# Five curves, no legend

A copper line with a 2 nm barrier on its side walls and floor competes with barrier-free ruthenium in a trench twice as tall as wide. The resistances come from a first-order size-effect model with chosen scattering parameters, extrapolated for copper at these widths. Cover the legend of panel (b) and assign the curves: lost area, extra scattering, current in the barrier, their product, and the full-trench resistivity ratio $\rho_{Ru}/\rho_{Cu}$.

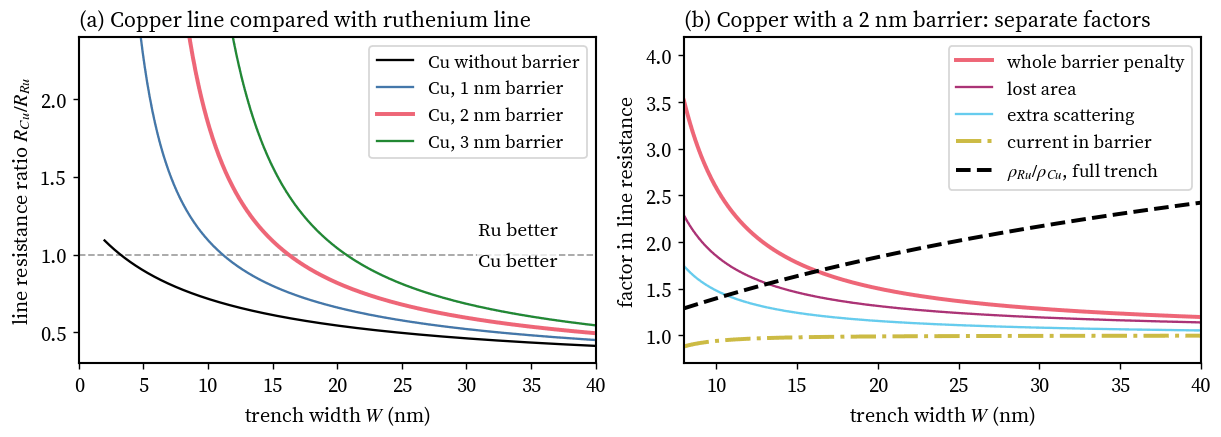

**Line of reasoning**

- **Below 1:** barrier current. A parallel path can only lower the resistance.
- **Rising above 1:** the resistivity ratio. Copper, with the longer mean free path, gains proportionally more from widening.
- **Highest of the falling three:** the product.
- **The remaining pair:** geometry decides. At 10 nm, lost area gives $10\times20/(6\times18)=1.85$. Only one curve passes there; the other is scattering.

**Scale**

Go to where the product meets the resistivity ratio: the two metals tie at that width. There lost area costs copper about 40% and scattering about 20%, while barrier current returns only about 2%. It can be dropped from there to 40 nm, but not at the left edge, where it returns about 12%.